\section*{Premises and conventions}

I consider $N$ electrons in a one-particle space of finite dimension $K$, with $1\le N<K$, spanned by orthonormal spin orbitals $\varphi_p$. The creation and annihilation operators obey
\begin{equation}\label{eq:car}
a_p a_q^\dagger+a_q^\dagger a_p=\delta_{pq},\qquad a_p a_q+a_q a_p=0 .
\end{equation}
The state $\Psi$ is pure, normalised, and an eigenstate of $\hat N=\sum_q a_q^\dagger a_q$ with eigenvalue $N$. Angle brackets denote expectation values in $\Psi$. I do not require $\Psi$ to be an eigenstate of any Hamiltonian.

I define the one- and two-particle reduced density matrices (1-RDM and 2-RDM) by
\begin{equation}\label{eq:rdm}
\gamma_{pq}=\langle a_q^\dagger a_p\rangle,\qquad
\Gamma_{pq,rs}=\langle a_r^\dagger a_s^\dagger a_q a_p\rangle .
\end{equation}
Taking adjoints shows that both are Hermitian. By \eqref{eq:car}, $\Gamma$ changes sign when $p$ and $q$ are exchanged, and likewise when $r$ and $s$ are. For any four-index array $X$ my partial trace, trace and squared norm are
\begin{equation}\label{eq:traces}
(\mathrm{Tr}_2X)_{pr}=\sum_q X_{pq,rq},\qquad
\mathrm{Tr}\,X=\sum_{pq}X_{pq,pq},\qquad
\|X\|^2=\sum_{pqrs}|X_{pq,rs}|^2 .
\end{equation}
Each index runs independently over all $K$ values, so an unordered pair is counted twice in the trace. A unitary change of orbitals transforms $\gamma$ into $V\gamma V^\dagger$ and $\Gamma$ into $(V\otimes V)\Gamma(V\otimes V)^\dagger$. The trace and the norm of an array that transforms in this way are independent of the basis, and I may evaluate them in whichever basis is convenient.

The eigenvectors of $\gamma$ are the natural orbitals, and its eigenvalues $n_k$ are the occupation numbers. In the natural basis \eqref{eq:car} and \eqref{eq:rdm} give $n_k=\|a_k\Psi\|^2$ and $1-n_k=\|a_k^\dagger\Psi\|^2$. Neither squared norm can be negative, so
\begin{equation}\label{eq:pauli}
0\le n_k\le 1,\qquad \sum_k n_k=\mathrm{Tr}\,\gamma=\langle\hat N\rangle=N .
\end{equation}

To contract $\Gamma$, I set $s=q$ in \eqref{eq:rdm} and sum over $q$. The two inner operators add up to $\hat N$, which acts on $a_p\Psi$, a vector with $N-1$ electrons. Hence
\begin{equation}\label{eq:contract}
(\mathrm{Tr}_2\Gamma)_{pr}=\langle a_r^\dagger\hat N a_p\rangle=(N-1)\gamma_{pr},
\qquad \mathrm{Tr}\,\Gamma=N(N-1).
\end{equation}
This step uses the premise of a definite particle number, and it fixes the normalisation of $\Gamma$.

\section*{Definition of the cumulant}

I first evaluate $\Gamma$ for a Slater determinant, in a basis that contains its occupied orbitals. There $\gamma$ is diagonal, with $n_p=1$ for the occupied orbitals and $n_p=0$ for the rest. The element $\Gamma_{pq,rs}$ is the overlap of $a_sa_r\Psi$ with $a_qa_p\Psi$. The second vector vanishes unless $p$ and $q$ are distinct and occupied, in which case it is a normalised determinant with those two orbitals removed. The overlap vanishes unless the same pair has been removed on both sides. It is $+1$ for $(r,s)=(p,q)$ and $-1$ for $(r,s)=(q,p)$. Therefore
\begin{equation}\label{eq:det}
\Gamma_{pq,rs}=n_pn_q\,(\delta_{pr}\delta_{qs}-\delta_{ps}\delta_{qr})
\qquad\mbox{for a determinant.}
\end{equation}
The right-hand side is the diagonal-basis form of the antisymmetrised product
\begin{equation}\label{eq:wedge}
(\gamma\wedge\gamma)_{pq,rs}=\gamma_{pr}\gamma_{qs}-\gamma_{ps}\gamma_{qr},
\end{equation}
which I define with no prefactor. This product transforms like $\Gamma$ under a change of orbitals, so a determinant has $\Gamma=\gamma\wedge\gamma$ in every basis.

For a general state I define the cumulant $\lambda$ as the remainder,
\begin{equation}\label{eq:cumulant}
\Gamma=\gamma\wedge\gamma+\lambda ,
\end{equation}
where $\gamma$ is the 1-RDM of that same state. Both $\Gamma$ and $\gamma\wedge\gamma$ are Hermitian and antisymmetric within each index pair, and they transform alike. The cumulant inherits all three properties.

\section*{Partial trace and trace}

I contract \eqref{eq:wedge} in the same way as $\Gamma$. The direct term produces the trace of $\gamma$, and the exchange term produces a matrix product:
\begin{equation}\label{eq:wedgetrace}
\sum_q(\gamma_{pr}\gamma_{qq}-\gamma_{pq}\gamma_{qr})
=N\gamma_{pr}-(\gamma^2)_{pr}.
\end{equation}
Subtracting this from \eqref{eq:contract} gives $(N-1)\gamma-N\gamma+\gamma^2$. The terms proportional to $N$ cancel and leave
\begin{equation}\label{eq:partial}
\mathrm{Tr}_2\lambda=\gamma^2-\gamma .
\end{equation}
In the natural basis the right-hand side is diagonal, so each natural orbital has its own sum rule,
\begin{equation}\label{eq:orbital}
\sum_q\lambda_{kq,kq}=-n_k(1-n_k).
\end{equation}
Summing over $k$, and using \eqref{eq:pauli} for the sign of each term, I obtain
\begin{equation}\label{eq:trace}
\mathrm{Tr}\,\lambda=\mathrm{Tr}\,\gamma^2-N=-\sum_k n_k(1-n_k)\le 0 .
\end{equation}
The trace of this two-particle quantity is thus fixed by the spectrum of the 1-RDM. Two states with the same occupation numbers have the same $\mathrm{Tr}\,\lambda$, whatever their 2-RDMs are.

There is also a lower bound. The Cauchy--Schwarz inequality gives $N^2=(\sum_k n_k)^2\le K\sum_k n_k^2$, with equality when all the $n_k$ are equal. Inserting it in \eqref{eq:trace} yields
\begin{equation}\label{eq:bounds}
-N\left(1-\frac{N}{K}\right)\le\mathrm{Tr}\,\lambda\le 0 ,
\end{equation}
and the lower end requires $n_k=N/K$ for every $k$.

\section*{When the cumulant vanishes}

Equation \eqref{eq:det} shows that a determinant has $\lambda=0$. For the converse I prove an inequality that bounds the distance from a determinant by the trace. I order the occupations as $n_1\ge n_2\ge\dots\ge n_K$ and expand the state in determinants of natural orbitals,
\begin{equation}\label{eq:expand}
\Psi=\sum_J C_J\,|J\rangle,\qquad n_k=\sum_{J\ni k}|C_J|^2 .
\end{equation}
Here $J$ runs over the sets of $N$ distinct labels. The second relation holds because $a_k^\dagger a_k$ is diagonal in these determinants, with eigenvalue one when $k$ belongs to $J$ and zero otherwise. I write $J_0=\{1,\dots,N\}$ for the leading set and $C_0$ for its coefficient. The occupation outside $J_0$ is
\begin{equation}\label{eq:Delta}
\Delta=\sum_{k>N}n_k=\sum_{k\le N}(1-n_k),
\end{equation}
where the two sums agree because the occupations add up to $N$.

By \eqref{eq:expand}, $\Delta$ is the sum of the weights $|C_J|^2$, each multiplied by the number of labels of $J$ that lie outside $J_0$. That number is at least one for every $J\ne J_0$, so $\Delta\ge 1-|C_0|^2$. Next I split the sum in \eqref{eq:trace} at $k=N$. For $k\le N$ I use $n_k\ge n_N$, and for $k>N$ I use $1-n_k\ge 1-n_{N+1}$. This gives
\begin{equation}\label{eq:split}
-\mathrm{Tr}\,\lambda\ge n_N\Delta+(1-n_{N+1})\Delta\ge\Delta ,
\end{equation}
since $n_N\ge n_{N+1}$. The two inequalities combine to
\begin{equation}\label{eq:weight}
1-|C_0|^2\le-\mathrm{Tr}\,\lambda .
\end{equation}

If $\mathrm{Tr}\,\lambda=0$, then $|C_0|=1$ and $\Psi$ is the determinant $|J_0\rangle$ up to a phase. A determinant has $\lambda=0$, and $\lambda=0$ implies $\mathrm{Tr}\,\lambda=0$, which closes the circle. Moreover, the sum in \eqref{eq:trace} vanishes if and only if each $n_k$ is zero or one. I have therefore proved
\begin{equation}\label{eq:equiv}
\lambda=0\iff\mathrm{Tr}\,\lambda=0\iff\gamma^2=\gamma\iff\Psi\mbox{ is a determinant.}
\end{equation}

\section*{The share of the cumulant in the hole sum rule}

Let $\mathbf x$ denote position and spin, with $\int d\mathbf x$ including the spin sum. I set $\gamma(\mathbf x,\mathbf x')=\sum_{pq}\varphi_p(\mathbf x)\gamma_{pq}\varphi_q^*(\mathbf x')$, so that the density is $n(\mathbf x)=\gamma(\mathbf x,\mathbf x)$. Multiplying \eqref{eq:cumulant} by $\varphi_p(\mathbf x)\varphi_q(\mathbf x')\varphi_r^*(\mathbf x)\varphi_s^*(\mathbf x')$ and summing over the four labels turns $\Gamma$ into the pair density $P$, and $\lambda$ into a function that I call $\Lambda$:
\begin{equation}\label{eq:pair}
P(\mathbf x,\mathbf x')=n(\mathbf x)n(\mathbf x')-|\gamma(\mathbf x,\mathbf x')|^2+\Lambda(\mathbf x,\mathbf x').
\end{equation}
By orthonormality, integration over $\mathbf x'$ sets $s=q$, which is the partial trace. In terms of natural orbitals, \eqref{eq:partial} then gives
\begin{equation}\label{eq:integrals}
\int|\gamma(\mathbf x,\mathbf x')|^2d\mathbf x'=\sum_k n_k^2|\varphi_k(\mathbf x)|^2,\qquad
\int\Lambda(\mathbf x,\mathbf x')\,d\mathbf x'=-\sum_k n_k(1-n_k)|\varphi_k(\mathbf x)|^2 .
\end{equation}
Where $n(\mathbf x)>0$, I define the exchange-correlation hole as $P(\mathbf x,\mathbf x')/n(\mathbf x)-n(\mathbf x')$. Its integral over $\mathbf x'$ is $-1$, because $n_k^2+n_k(1-n_k)=n_k$. The exchange term built from the correlated $\gamma$ supplies the part with $n_k^2$, and the cumulant supplies the remainder.

\section*{Additivity for product states}

I now split the one-particle space into two orthogonal subspaces $A$ and $B$, and choose each basis orbital in one of them. Orbitals confined to disjoint regions of space are one such case. My premise is that the state is the antisymmetric product of normalised fragment states with definite electron numbers $N_A$ and $N_B$:
\begin{equation}\label{eq:product}
\Psi=\hat A\hat B|0\rangle,\qquad \Psi_A=\hat A|0\rangle,\qquad \Psi_B=\hat B|0\rangle .
\end{equation}
Here $|0\rangle$ is the vacuum, $\hat A$ is a homogeneous polynomial of degree $N_A$ in the creation operators of $A$, and $\hat B$ is one of degree $N_B$ in those of $B$. Each fragment state may be correlated.

I need two rules for expectation values. First, $\Psi$ is an eigenstate of the number operator of each fragment. A string of operators that changes either number maps $\Psi$ to a vector orthogonal to it, and so has zero expectation value.

Second, let $\hat X$ be a string of operators of $A$ that conserves $N_A$, and let $\hat Y$ be a string of operators of $B$ that conserves $N_B$. Since $\hat Y$ has an even number of factors, it commutes with $\hat A$, and it turns $\hat B|0\rangle$ into some $\hat B'|0\rangle$. Normal ordering writes $\hat X\hat A$ as a polynomial $\hat A'$ in creation operators plus terms that end in an annihilator of $A$. Such an annihilator passes through $\hat B'$ with at most a sign and destroys the vacuum. Thus $\hat X\hat Y\Psi=\hat A'\hat B'|0\rangle$. Determinants written with their $A$ orbitals first form an orthonormal set labelled by one determinant from each fragment, so the overlap with $\Psi$ factorises:
\begin{equation}\label{eq:factor}
\langle\hat X\hat Y\rangle=\langle\Psi_A|\hat X|\Psi_A\rangle\,\langle\Psi_B|\hat Y|\Psi_B\rangle .
\end{equation}

The first rule removes the elements of $\gamma$ between the fragments. The second, with one string equal to the identity, shows that the diagonal blocks are the fragment 1-RDMs. Hence $\gamma=\gamma^A\oplus\gamma^B$. For $\lambda_{pq,rs}$ I count the labels belonging to $A$ in each of the pairs $(p,q)$ and $(r,s)$, which leaves three cases.

\begin{enumerate}
\item The two counts differ. The string in $\Gamma$ then changes $N_A$, so $\Gamma_{pq,rs}=0$. Each product in \eqref{eq:wedge} matches the labels of the first pair with those of the second, so it contains an element of $\gamma$ between the fragments and vanishes too. The cumulant element is zero.

\item All four labels lie in one fragment. By \eqref{eq:factor}, the elements of both $\Gamma$ and $\gamma$ are those of that fragment alone. The cumulant element equals that of $\lambda^A$ or of $\lambda^B$.

\item Each pair has one label in each fragment. By antisymmetry it suffices to take $p,r$ in $A$ and $q,s$ in $B$. Moving $a_p$ to the left past the two operators of $B$ costs two sign changes, so
\begin{equation}\label{eq:mixed}
\Gamma_{pq,rs}=\langle a_r^\dagger a_p\,a_s^\dagger a_q\rangle=\gamma^A_{pr}\gamma^B_{qs}.
\end{equation}
This is the direct term of \eqref{eq:wedge}. The exchange term vanishes because $\gamma_{ps}=0$, and the cumulant element is again zero.
\end{enumerate}

With each fragment cumulant extended by zeros to the whole space, the three cases give
\begin{equation}\label{eq:additive}
\lambda=\lambda^A+\lambda^B .
\end{equation}
The two terms occupy disjoint sets of indices, so the squared norm adds as well as the trace:
\begin{equation}\label{eq:addtrace}
\mathrm{Tr}\,\lambda=\mathrm{Tr}\,\lambda^A+\mathrm{Tr}\,\lambda^B,\qquad
\|\lambda\|^2=\|\lambda^A\|^2+\|\lambda^B\|^2 .
\end{equation}
The 2-RDM itself is not additive. Its mixed elements \eqref{eq:mixed} contribute $2N_AN_B$ to its trace, and they belong wholly to $\gamma\wedge\gamma$.

\section*{Size extensivity}

I call a quantity size extensive if, for a product of $M$ identical fragments, it is $M$ times its value for one fragment. A product of fragments with definite electron numbers has a definite electron number itself, so \eqref{eq:additive} extends to $M$ factors by induction. For copies with $N_0$ electrons, 1-RDM $\gamma_0$ and cumulant $\lambda_0$, I find
\begin{equation}\label{eq:extensive}
\mathrm{Tr}\,\lambda=M\,\mathrm{Tr}\,\lambda_0,\qquad \|\lambda\|^2=M\|\lambda_0\|^2 ,
\end{equation}
whereas \eqref{eq:contract} and \eqref{eq:wedgetrace} give
\begin{equation}\label{eq:quadratic}
\mathrm{Tr}\,\Gamma=M^2N_0^2-MN_0,\qquad
\mathrm{Tr}(\gamma\wedge\gamma)=M^2N_0^2-M\,\mathrm{Tr}\,\gamma_0^2 .
\end{equation}
The term quadratic in $M$ is the same in both traces and drops out of their difference.

To carry this over to the energy, I take a Hamiltonian with one-body matrix $h$ and two-body matrix $v_{pq,rs}=\langle pq|v|rs\rangle$, the latter taken between plain orbital products:
\begin{equation}\label{eq:ham}
\hat H=\sum_{pq}h_{pq}a_p^\dagger a_q+\frac12\sum_{pqrs}v_{pq,rs}\,a_p^\dagger a_q^\dagger a_s a_r .
\end{equation}
The expectation values of the two strings are $\gamma_{qp}$ and $\Gamma_{rs,pq}$. Inserting \eqref{eq:cumulant}, I get
\begin{equation}\label{eq:energy}
E=\mathrm{Tr}(h\gamma)+\frac12\mathrm{Tr}[v(\gamma\wedge\gamma)]+E_\lambda,\qquad
E_\lambda=\frac12\mathrm{Tr}(v\lambda).
\end{equation}
The cumulant energy $E_\lambda$ is linear in $\lambda$. In a product state it is therefore the sum of the fragment values, and it is size extensive. Any elements of $v$ that connect the fragments contribute to the energy of such a state through $\gamma\wedge\gamma$ alone.

The product premise is met by a ground state under the following conditions. Suppose that $\hat H=\hat H_A+\hat H_B$, with each part acting within its fragment and conserving its electron number. The argument leading to \eqref{eq:factor} shows that products of fragment eigenstates are eigenstates of $\hat H$, with the energies added, and these products span the sector with given $N_A$ and $N_B$. If both fragment ground states are nondegenerate, the lowest state of that sector is unique and has the form \eqref{eq:product}.

\section*{The half-filled Hubbard dimer}

My model has two sites, $L$ and $R$, with one spatial orbital each, so that $K=4$ and $N=2$. With hopping $t>0$ and on-site repulsion $U\ge0$,
\begin{equation}\label{eq:hubbard}
\hat H=-t\sum_\sigma\left(a_{L\sigma}^\dagger a_{R\sigma}+a_{R\sigma}^\dagger a_{L\sigma}\right)
+U\sum_{i=L,R}\hat n_{i\uparrow}\hat n_{i\downarrow},
\end{equation}
where $\hat n_{i\sigma}=a_{i\sigma}^\dagger a_{i\sigma}$. The orbitals $g=(L+R)/\sqrt2$ and $u=(L-R)/\sqrt2$ diagonalise the hopping term, with energies $-t$ and $+t$. I write $|gg\rangle=a_{g\uparrow}^\dagger a_{g\downarrow}^\dagger|0\rangle$, and likewise $|uu\rangle$. The ionic and covalent singlets are
\begin{equation}\label{eq:singlets}
|I_\pm\rangle=\frac{a_{L\uparrow}^\dagger a_{L\downarrow}^\dagger\pm a_{R\uparrow}^\dagger a_{R\downarrow}^\dagger}{\sqrt2}|0\rangle,\qquad
|S\rangle=\frac{a_{L\uparrow}^\dagger a_{R\downarrow}^\dagger+a_{R\uparrow}^\dagger a_{L\downarrow}^\dagger}{\sqrt2}|0\rangle .
\end{equation}
Multiplying out the orbitals gives $|gg\rangle=(|I_+\rangle+|S\rangle)/\sqrt2$ and $|uu\rangle=(|I_+\rangle-|S\rangle)/\sqrt2$.

The interaction has eigenvalue $U$ on $|I_\pm\rangle$, and zero on $|S\rangle$ and on the three triplet states. The triplets and $|I_-\rangle$ are orthogonal to $|gg\rangle$ and $|uu\rangle$, so they have one electron in $g$ and one in $u$, and the hopping term annihilates them. They are thus eigenstates with energies $0$ and $U$. In the remaining basis $|gg\rangle$, $|uu\rangle$ the Hamiltonian is
\begin{equation}\label{eq:block}
H=\begin{pmatrix}U/2-2t&U/2\\ U/2&U/2+2t\end{pmatrix}
=\frac U2+\frac D2\begin{pmatrix}-\cos2\theta&\sin2\theta\\ \sin2\theta&\cos2\theta\end{pmatrix},
\end{equation}
where I have introduced, with $0\le\theta<\pi/4$,
\begin{equation}\label{eq:angle}
D=\sqrt{U^2+16t^2},\qquad \cos2\theta=\frac{4t}{D},\qquad w=\sin2\theta=\frac UD .
\end{equation}
The last matrix in \eqref{eq:block} has eigenvalues $\pm1$, and the addition theorems show that $(\cos\theta,-\sin\theta)$ belongs to $-1$. Hence
\begin{equation}\label{eq:ground}
\Psi=\cos\theta\,|gg\rangle-\sin\theta\,|uu\rangle,\qquad E_0=\frac{U-D}{2}.
\end{equation}
Since $D>U$, this energy is negative and lies below the other five, so $\Psi$ is the nondegenerate ground state.

The two determinants in \eqref{eq:ground} differ in two spin orbitals, and no one-body operator connects them. The 1-RDM is therefore diagonal in $g$ and $u$, with occupations per spin
\begin{equation}\label{eq:occ}
n_g=\cos^2\theta=\frac12+\frac{2t}{D},\qquad n_u=\sin^2\theta=\frac12-\frac{2t}{D}.
\end{equation}
Each of the four spin orbitals has $n_k(1-n_k)=n_gn_u=w^2/4$, so \eqref{eq:trace} predicts
\begin{equation}\label{eq:dimertrace}
\mathrm{Tr}\,\lambda=-w^2=-\frac{U^2}{U^2+16t^2}.
\end{equation}

I check this by constructing $\lambda$ itself. Removing two electrons from a two-electron state leaves a multiple of the vacuum, so $\Gamma_{pq,rs}=\psi_{pq}\psi_{rs}^*$ with $\psi_{pq}=\langle0|a_qa_p|\Psi\rangle$. Up to antisymmetry, the nonzero amplitudes are $\psi_{g\uparrow g\downarrow}=\cos\theta$ and $\psi_{u\uparrow u\downarrow}=-\sin\theta$. The product $\gamma\wedge\gamma$ is diagonal in the six pairs, with entries $n_pn_q$. Subtraction gives
\begin{equation}\label{eq:elements}
\begin{aligned}
\lambda_{g\uparrow g\downarrow,\,g\uparrow g\downarrow}&=n_g-n_g^2=w^2/4,\\
\lambda_{u\uparrow u\downarrow,\,u\uparrow u\downarrow}&=n_u-n_u^2=w^2/4,\\
\lambda_{g\uparrow g\downarrow,\,u\uparrow u\downarrow}&=-\sin\theta\cos\theta=-w/2,\\
\lambda_{g\sigma u\sigma',\,g\sigma u\sigma'}&=-n_gn_u=-w^2/4 ,
\end{aligned}
\end{equation}
where the last line holds for all four choices of the spins. Every other element follows from antisymmetry and Hermiticity or is zero.

The orbital $g\uparrow$ has the partners $g\downarrow$, $u\uparrow$ and $u\downarrow$, whose diagonal elements add up to $w^2/4-2(w^2/4)=-w^2/4$, as \eqref{eq:orbital} demands. The full trace counts each pair twice and is $2(2-4)w^2/4=-w^2$, in agreement with \eqref{eq:dimertrace}. For $U>0$ the diagonal elements have both signs, so $\lambda$ is indefinite although its trace is negative. In the norm each element of the matrix of six pairs occurs four times, which gives
\begin{equation}\label{eq:norm}
\|\lambda\|^2=4\left[6\left(\frac{w^2}{4}\right)^2+2\left(\frac w2\right)^2\right]=2w^2+\frac32w^4 .
\end{equation}

For the energy I return to the site basis. There $\gamma$ has diagonal elements $1/2$ and no elements between opposite spins. The amplitudes are $\psi_{L\uparrow L\downarrow}=(\cos\theta-\sin\theta)/2$ and $\psi_{L\uparrow R\downarrow}=(\cos\theta+\sin\theta)/2$, with squares $(1-w)/4$ and $(1+w)/4$. Subtracting the product $1/4$ from each, I obtain
\begin{equation}\label{eq:site}
\lambda_{L\uparrow L\downarrow,\,L\uparrow L\downarrow}=-\frac w4,\qquad
\lambda_{L\uparrow R\downarrow,\,L\uparrow R\downarrow}=\frac w4 ,
\end{equation}
and the same with the sites exchanged. The interaction in \eqref{eq:hubbard} weights the on-site element of each site with $U$. The three terms of \eqref{eq:energy} are then
\begin{equation}\label{eq:parts}
\mathrm{Tr}(h\gamma)=-2t(n_g-n_u)=-\frac{8t^2}{D},\qquad
\frac12\mathrm{Tr}[v(\gamma\wedge\gamma)]=\frac U2,\qquad
E_\lambda=-\frac{U^2}{2D}.
\end{equation}
Their sum is $U/2-(16t^2+U^2)/(2D)=(U-D)/2$, which reproduces $E_0$.

At $U=0$ the state is the determinant $|gg\rangle$ and $\lambda$ vanishes. For small $U/t$ the trace starts as $-U^2/(16t^2)$. It decreases monotonically, because $w^2=1/(1+16t^2/U^2)$ increases with $U/t$. As $U/t\to\infty$, all four occupations tend to $1/2$ and the trace tends to $-1$, the lower bound in \eqref{eq:bounds} for $N=2$ and $K=4$.

The magnitude of the trace rises from zero towards one as the occupations $n_g$ and $n_u$ approach each other, as the figure shows against $U/t$ on a logarithmic axis. The curve $n_u$ is also the weight $1-|C_0|^2$ outside the leading determinant. It stays below $-\mathrm{Tr}\,\lambda$, as \eqref{eq:weight} requires, and reaches only half of that bound in the limit $U/t\to\infty$.

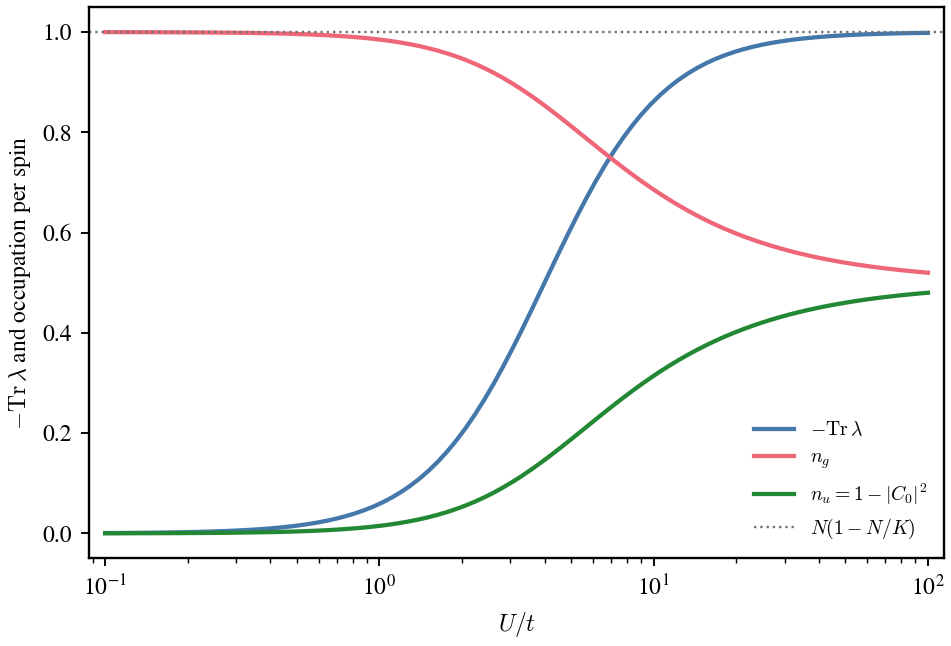

This limit shows that uncoupling the fragments does not suffice for additivity. If I let $t\to0$ at fixed $U>0$, the state tends to $|S\rangle$, with one electron on each site. A pure one-electron state is a determinant and has zero cumulant, yet the intersite element in \eqref{eq:site} tends to $1/4$. Each isolated site has two degenerate spin states, and $|S\rangle$ is a superposition of two products that is not of the form \eqref{eq:product}. The product $a_{L\uparrow}^\dagger a_{R\downarrow}^\dagger|0\rangle$ has the same energy at $t=0$ and has $\lambda=0$, as \eqref{eq:additive} requires.

\section*{Numerical illustration}

I evaluate \eqref{eq:ground}, \eqref{eq:occ}, \eqref{eq:dimertrace}, \eqref{eq:norm} and \eqref{eq:parts} for the model at five chosen values of $U/t$, with energies in units of $t$.

\begin{center}
\begin{tabular}{rrrrrrr}
\hline
$U/t$ & $n_g$ & $n_u$ & $\mathrm{Tr}\,\lambda$ & $\|\lambda\|^2$ & $E_\lambda/t$ & $E_0/t$\\
\hline
1 & 0.9851 & 0.0149 & $-0.0588$ & 0.1228 & $-0.1213$ & $-1.5616$\\
2 & 0.9472 & 0.0528 & $-0.2000$ & 0.4600 & $-0.4472$ & $-1.2361$\\
4 & 0.8536 & 0.1464 & $-0.5000$ & 1.3750 & $-1.4142$ & $-0.8284$\\
8 & 0.7236 & 0.2764 & $-0.8000$ & 2.5600 & $-3.5777$ & $-0.4721$\\
16 & 0.6213 & 0.3787 & $-0.9412$ & 3.2111 & $-7.7611$ & $-0.2462$\\
\hline
\end{tabular}
\end{center}

At $U/t=4$ the trace has reached half its limiting value. The diagonal elements in \eqref{eq:elements} have magnitude 0.1250, and the element between the two doubly occupied orbitals is $-0.3536$. The weight outside the leading determinant is $n_u=0.1464$, below the bound 0.5000 set by \eqref{eq:weight}. In units of $t$, the one-body energy $-1.4142$, the product term $2.0000$ and the cumulant energy $-1.4142$ add up to $-0.8284$.

For a product of $M=10$ such dimers, \eqref{eq:quadratic} gives $\mathrm{Tr}\,\Gamma=380$ and $\mathrm{Tr}(\gamma\wedge\gamma)=385$. Their difference is $\mathrm{Tr}\,\lambda=-5.00$, which is 10 times the trace for one dimer, in agreement with \eqref{eq:extensive}.